Dear colleague,

If an element B has a more stable oxide than a neighbouring metal A, you can oxidise B while A stays metallic by holding the ratio of steam to hydrogen in your furnace between two limits. The natural logarithms of these limits differ by $(g_A-g_B)/(2RT)$, where $g_A$ and $g_B$ are the standard Gibbs energies of formation of the two oxides per mole of $\mathrm{O_2}$, $R$ is the gas constant and $T$ the temperature. This holds under the following premises.

## Premises and conventions

1. The temperature and the total pressure are uniform and fixed.
2. The gas is an ideal mixture of $\mathrm{H_2}$, $\mathrm{H_2O}$ and $\mathrm{O_2}$, with or without an inert carrier, and is in chemical equilibrium within itself. It is a reservoir: reaction with the solids does not change its composition.
3. The solids are pure, stoichiometric bulk phases. Their molar Gibbs energies depend on $T$ alone, with no pressure, stress or interface terms. They form no solutions, take up no hydrogen, and lose neither A nor B to the gas.
4. The possible solids are A, B and one oxide of each, $\mathrm{AO}_a$ and $\mathrm{BO}_b$. No mixed compound forms. I admit further oxides in step 3 and a mixed compound in step 7.
5. Both materials exchange oxygen with the gas and reach equilibrium. "B oxidises" means that the oxide is the equilibrium state of B, and "A stays metallic" means that the element is the equilibrium state of A.

For an ideal gas $i$ at partial pressure $p_i$, the chemical potential per mole is

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p_0},\tag{1}$$

where $\mu_i^\circ$ belongs to the pure gas at the standard pressure $p_0$. I define the oxygen potential as

$$\phi=\mu_{\mathrm{O_2}}-\mu_{\mathrm{O_2}}^\circ=RT\ln\frac{p_{\mathrm{O_2}}}{p_0}.\tag{2}$$

Let M stand for either element and $\mathrm{MO}_x$ for its oxide, with molar Gibbs energies $G_{\mathrm M}$ and $G_{\mathrm{MO}_x}$. I write each oxidation for one mole of $\mathrm{O_2}$,

$$\frac{2}{x}\,\mathrm M+\mathrm{O_2}\rightarrow\frac{2}{x}\,\mathrm{MO}_x ,$$

so that its standard Gibbs energy, products minus reactants, is

$$g_M=\frac{2}{x}\left(G_{\mathrm{MO}_x}-G_{\mathrm M}\right)-\mu_{\mathrm{O_2}}^\circ .\tag{3}$$

By "B has the more stable oxide" I mean $g_B<g_A$, both taken at the furnace temperature.

## Step 1. The function that the solids minimise

By the second law, a closed system at fixed temperature and pressure is in equilibrium at the minimum of its Gibbs energy. I apply this to the gas and the solids together.

Let the solids have Gibbs energy $G_s$ and hold an amount $\nu$ of oxygen, counted in moles of $\mathrm{O_2}$. When they take up $d\nu$, the gas loses the same amount, and its Gibbs energy changes by $-\mu_{\mathrm{O_2}}d\nu$. A readjustment among the three gas species adds nothing at first order, because the gas is at its own minimum by premise 2. The total change is therefore $dG_s-\mu_{\mathrm{O_2}}d\nu$. The reservoir keeps $\mu_{\mathrm{O_2}}$ constant, so this is the differential of

$$\Phi=G_s-\mu_{\mathrm{O_2}}\,\nu .\tag{4}$$

The equilibrium state of the solids is the one of lowest $\Phi$ at the given amounts of A and B.

## Step 2. One element in the gas

Take $n$ moles of M and let a fraction $\xi$ of them be oxidised, with $0\le\xi\le1$. The phases are pure, so there is no entropy of mixing and their Gibbs energies add:

$$G_s=n\left[(1-\xi)\,G_{\mathrm M}+\xi\,G_{\mathrm{MO}_x}\right],\qquad \nu=\frac{n\xi x}{2}.$$

Insert these in (4), use $\mu_{\mathrm{O_2}}=\mu_{\mathrm{O_2}}^\circ+\phi$, and subtract the value $nG_{\mathrm M}$ of the unoxidised state:

$$\Delta\Phi=n\xi\left[G_{\mathrm{MO}_x}-G_{\mathrm M}-\frac{x}{2}\left(\mu_{\mathrm{O_2}}^\circ+\phi\right)\right].$$

Taking $x/2$ out of the bracket and using (3) gives

$$\Delta\Phi=n\xi\,\frac{x}{2}\,(g_M-\phi).\tag{5}$$

This is linear in $\xi$. For $\phi<g_M$ the slope is positive and the minimum lies at $\xi=0$, the element. For $\phi>g_M$ the slope is negative and the minimum lies at $\xi=1$, the oxide. At $\phi=g_M$ all fractions have the same $\Phi$, and element and oxide coexist.

The positive factor $x/2$ does not affect the sign of the slope. With energies counted per mole of $\mathrm{O_2}$, you can therefore compare oxides of different stoichiometry directly on the one scale $\phi$.

## Step 3. Two elements in the same gas

By premises 3 and 4, the contributions of A and B add:

$$\Delta\Phi=n_A\xi_A\,\frac{a}{2}\,(g_A-\phi)+n_B\xi_B\,\frac{b}{2}\,(g_B-\phi).\tag{6}$$

The fractions $\xi_A$ and $\xi_B$ are independent, since the reservoir supplies whatever oxygen either needs. Each term is thus minimised separately, by the rule of step 2. For $g_B<g_A$ there are three ranges:

| Oxygen potential | State of A | State of B |
|---|---|---|
| $\phi<g_B$ | element | element |
| $g_B<\phi<g_A$ | element | oxide |
| $\phi>g_A$ | oxide | oxide |

The middle row is the state you want. By (2), it is the unique equilibrium state if and only if

$$g_B<RT\ln\frac{p_{\mathrm{O_2}}}{p_0}<g_A .\tag{7}$$

For $g_B\ge g_A$ no oxygen pressure satisfies (7). The minimum does not depend on the starting state, so within (7) any oxide initially present on A is reduced at equilibrium while B oxidises.

If an element has several oxides, each adds to $\Delta\Phi$ a term of the form (5), with its own $x$, its own $g$ and a non-negative amount. When $\phi$ lies below all these $g$, every term is positive and the element is stable. When $\phi$ exceeds the lowest of them, converting any remaining element into that oxide lowers $\Phi$, so no element is left at equilibrium. Condition (7) therefore stands if you take for each element the lowest of its formation energies per mole of $\mathrm{O_2}$.

## Step 4. Steam and hydrogen set the oxygen potential

The gas species are linked by

$$2\,\mathrm{H_2}+\mathrm{O_2}\rightarrow2\,\mathrm{H_2O},\qquad g_W=2\mu_{\mathrm{H_2O}}^\circ-2\mu_{\mathrm{H_2}}^\circ-\mu_{\mathrm{O_2}}^\circ .$$

Like $g_A$ and $g_B$, the energy $g_W$ is counted per mole of $\mathrm{O_2}$. It is twice the standard Gibbs energy of formation of one mole of steam.

Advancing this reaction by $dz$ moles changes the Gibbs energy of the gas by $(2\mu_{\mathrm{H_2O}}-2\mu_{\mathrm{H_2}}-\mu_{\mathrm{O_2}})\,dz$. At equilibrium the bracket vanishes. Inserting (1) for each species gives

$$g_W+2RT\ln\frac{p_{\mathrm{H_2O}}}{p_0}-2RT\ln\frac{p_{\mathrm{H_2}}}{p_0}-RT\ln\frac{p_{\mathrm{O_2}}}{p_0}=0 .$$

The standard pressure cancels between the first two logarithms, and the last term is $-\phi$. With the moisture ratio $r=p_{\mathrm{H_2O}}/p_{\mathrm{H_2}}$,

$$\phi=g_W+2RT\ln r,\qquad p_{\mathrm{O_2}}=p_0\,e^{g_W/RT}\,r^2 .\tag{8}$$

The factor 2 arises because two molecules of water carry the oxygen of one molecule of $\mathrm{O_2}$. At fixed $r$ and $T$, neither the total pressure nor the amount of carrier enters $\phi$.

The same criterion results if the solid takes its oxygen directly from steam:

$$\frac{2}{x}\,\mathrm M+2\,\mathrm{H_2O}\rightarrow\frac{2}{x}\,\mathrm{MO}_x+2\,\mathrm{H_2}.$$

This is the oxidation of M minus the formation of water, so its standard Gibbs energy is $g_M-g_W$. By (1), the actual pressures add $-2RT\ln r$. The sum is $g_M-g_W-2RT\ln r=g_M-\phi$, which is the bracket of (5). The equilibrium state is thus the same whichever molecule delivers the oxygen.

## Step 5. The moisture window

Substitute (8) in (7):

$$g_B<g_W+2RT\ln r<g_A .$$

Subtracting $g_W$ and dividing by the positive quantity $2RT$ preserves both inequalities:

$$\boxed{\;\frac{g_B-g_W}{2RT}<\ln\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2}}}<\frac{g_A-g_W}{2RT}\;}\tag{9}$$

The two edges are therefore at

$$r_B=\exp\frac{g_B-g_W}{2RT},\qquad r_A=\exp\frac{g_A-g_W}{2RT}.\tag{10}$$

In a gas drier than $r_B$ both elements stay unoxidised, and in a gas wetter than $r_A$ both oxidise. In the difference of the logarithms $g_W$ cancels, which leaves the width

$$\boxed{\;W=\ln\frac{r_A}{r_B}=\frac{g_A-g_B}{2RT}\;}\tag{11}$$

This is half the width of the same window in $\ln p_{\mathrm{O_2}}$, as given by (7). In decades of $r$ it is $W/\ln10$. The two oxides and the temperature fix the width of the window; by (10), its position depends on $g_W$ as well.

The choice of standard pressure drops out. Replacing $p_0$ by $p_0'$ adds $RT\ln(p_0'/p_0)$ to each $\mu_i^\circ$ and so subtracts that same amount from each of $g_A$, $g_B$ and $g_W$. The differences in (10) and (11) are unchanged.

At a working point $r$ inside the window, (8) and (10) give two positive margins per mole of $\mathrm{O_2}$:

$$m_A=g_A-\phi=2RT\ln\frac{r_A}{r},\qquad m_B=\phi-g_B=2RT\ln\frac{r}{r_B}.\tag{12}$$

Here $m_A$ is the Gibbs energy that oxidising A would cost, and $m_B$ is the Gibbs energy released by oxidising B. Their sum is $g_A-g_B$ at every $r$. Whatever driving force you gain for B by adding steam, you lose in protection of A.

Equation (10) also shows how errors in the energies propagate. Changing $g_A$ by $\delta$ multiplies $r_A$ by $e^{\delta/2RT}$ and leaves $r_B$ in place. Changing $g_W$ by $\delta$ multiplies both edges by $e^{-\delta/2RT}$ and leaves $W$ as it was.

## Step 6. From the window to the feed

The ratio $r$ refers to the equilibrated gas, whereas you set the feed. The two are linked by the conservation of atoms. Let $y$ be the number of oxygen atoms per pair of hydrogen atoms. For a feed of steam and hydrogen, $y$ is the mole fraction of steam in these two gases. For a feed of oxygen and hydrogen, it is twice the molar ratio of $\mathrm{O_2}$ to $\mathrm{H_2}$.

In an ideal mixture the amounts are proportional to the partial pressures. Writing $P_H=p_{\mathrm{H_2}}+p_{\mathrm{H_2O}}$ for the equilibrated gas and using (8), I find

$$y=\frac{p_{\mathrm{H_2O}}+2p_{\mathrm{O_2}}}{P_H}=\frac{r}{1+r}+\frac{2p_0}{P_H}\,e^{g_W/RT}\,r^2 .\tag{13}$$

At fixed $P_H$ both terms increase with $r$, so each $y$ corresponds to a single $r$. The window becomes $y_B<y<y_A$, where the edges follow from (13) at $r_B$ and $r_A$.

The second term of (13) counts the oxygen present as $\mathrm{O_2}$. Its ratio to the first term is

$$\eta=\frac{2p_0}{P_H}\,e^{g_W/RT}\,r(1+r).\tag{14}$$

This also increases with $r$, so its value at $r_A$ bounds it throughout the window.

## Step 7. The proviso on mixed compounds

Return to one oxide per element, and now admit a compound $\mathrm A_u\mathrm B_v\mathrm O_w$ with $u,v>0$ and $w\ge0$. Let $c$ be its standard Gibbs energy of formation from A, B and $\mathrm{O_2}$, per mole of formula units. By (4), one mole of it has $\Phi$ higher than that of its elements A and B by $c-w\phi/2$. In the window state the same atoms are present as $u$ moles of A and $v$ moles of $\mathrm{BO}_b$, for which (5) gives $vb\,(g_B-\phi)/2$. Forming one mole of the compound from the window state therefore changes $\Phi$ by

$$D(\phi)=c-\frac{w}{2}\,\phi-\frac{vb}{2}\,(g_B-\phi).\tag{15}$$

Any state of the solids is specified by the amounts $N_1$ of $\mathrm{AO}_a$, $N_2$ of elemental B and $N_3$ of the compound, because conservation of A and B then fixes the amounts of A and $\mathrm{BO}_b$. Relative to the window state,

$$\Phi-\Phi_{\text{window}}=N_1\,\frac{a}{2}\,(g_A-\phi)+N_2\,\frac{b}{2}\,(\phi-g_B)+N_3\,D(\phi).$$

The three amounts are non-negative, and each can be made positive with the other two at zero. The window state is thus the unique minimum if and only if all three coefficients are positive, which means (7) together with $D>0$. Since $D$ is linear in $\phi$, the whole window survives if $D$ is positive at both edges. Two cases show how it narrows otherwise.

**A compound without oxygen.** For $w=0$, equation (15) becomes $D=c+vb\,(\phi-g_B)/2$, and $D>0$ requires $\phi>g_B-2c/(vb)$. If $c<0$, this raises the lower edge and reduces the width:

$$\ln r_B'=\ln r_B+\frac{|c|}{vb\,RT},\qquad W'=W-\frac{|c|}{vb\,RT}.\tag{16}$$

The reaction $u\,\mathrm A+v\,\mathrm B\rightarrow\mathrm A_u\mathrm B_v$ itself exchanges no oxygen and has the Gibbs energy $c$ at every $r$. For $c<0$ it therefore remains downhill wherever A touches B that is not yet oxidised, and (16) describes the final equilibrium.

**A double oxide.** For $w=ua+vb$, write $c=ua\,g_A/2+vb\,g_B/2+d$, so that $d$ is the Gibbs energy of forming the compound from the two simple oxides. Equation (15) becomes $D=d+ua\,(g_A-\phi)/2$, and $D>0$ requires $\phi<g_A+2d/(ua)$. If $d<0$, this lowers the upper edge and reduces the width to $W-|d|/(ua\,RT)$.

In either case the window closes when the reduction reaches $W$.

## Illustration: silicon beside molybdenum

Take B to be silicon and A to be molybdenum at $T=$ 1100 K, with $p_0=$ 100 kPa and $P_H=$ 100 kPa. I model the pair with the assumed oxides $\mathrm{SiO_2}$ and $\mathrm{MoO_2}$, so that $a=b=$ 2. The three energies at this temperature are assumed round parameters, per mole of $\mathrm{O_2}$: $g_B=$ −710 kJ/mol, $g_A=$ −390 kJ/mol and $g_W=$ −370 kJ/mol. All the results below belong to this model.

With $2RT=$ 18.29 kJ/mol, equations (7), (10) and (13) give the edges:

| Quantity | Lower edge, $\mathrm{Si/SiO_2}$ | Upper edge, $\mathrm{Mo/MoO_2}$ |
|---|---|---|
| $p_{\mathrm{O_2}}$ in Pa | 1.9 × 10⁻²⁹ | 3.0 × 10⁻¹⁴ |
| $\ln r$ | -18.59 | -1.09 |
| $r$ | 8.46 × 10⁻⁹ | 0.335 |
| $y$ | 8.46 × 10⁻⁹ | 0.251 |

The width (11) is $W=$ 17.49, or 7.60 decades of the moisture ratio. By (14), $\eta$ is at most 2.4 × 10⁻¹⁸ across the window, so the $\mathrm{O_2}$ term of (13) is negligible and you may set the feed by $y=r/(1+r)$.

Choose the working point $r=$ 0.1. It corresponds to 9.09 per cent steam in a feed of steam and hydrogen, or to 0.0455 moles of $\mathrm{O_2}$ per mole of $\mathrm{H_2}$ in a feed of these two gases. By (8), the oxygen potential is -412.1 kJ/mol. By (12), oxidising silicon releases 297.9 kJ per mole of $\mathrm{O_2}$, and oxidising molybdenum would cost 22.1 kJ per mole of $\mathrm{O_2}$. If $g_A$ were lower by an assumed error of 10 kJ/mol, the upper edge would fall to $r=$ 0.194, which still lies above the working point.

To apply step 7, add to the model a silicide of assumed composition $\mathrm{Mo_3Si}$, with an assumed $c=$ −120 kJ/mol. The assumed compositions give $v=$ 1 and $b=$ 2, so (16) raises the lower edge to $r_B'=$ 5.98 × 10⁻⁶ and reduces the width to $W'=$ 10.93, or 4.75 decades. The upper edge does not move. At the working point, (15) gives $D=$ 177.9 kJ/mol, which is positive. With or without this silicide, the equilibrium state of the model at your working point is therefore silicon dioxide beside metallic molybdenum.

Step 7 narrows the window as the plot shows, where I vary the formation energy $c$ of the silicide at $T=$ 1100 K and keep $g_A$, $g_B$ and $g_W$ fixed. Silicon dioxide beside metallic molybdenum is the equilibrium state between the two edges: the window has its full width $W$ at $c=0$, and by (16) its lower edge rises as $c$ becomes more negative. That edge passes your working point at $c=$ −298 kJ/mol and meets $r_A$ at $c=$ −320 kJ/mol, both far from the assumed −120 kJ/mol.

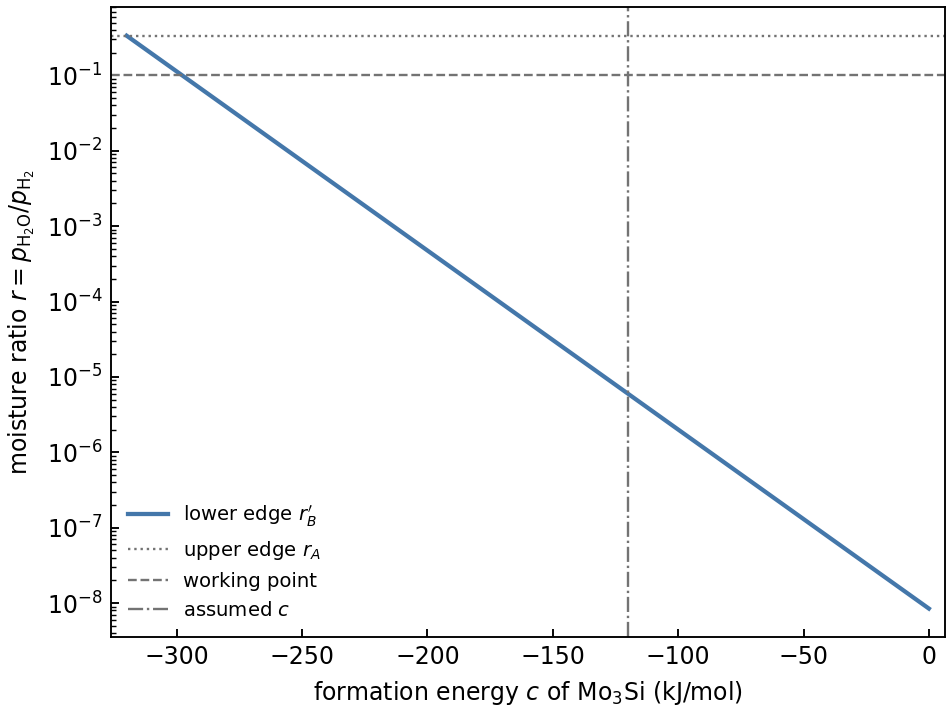

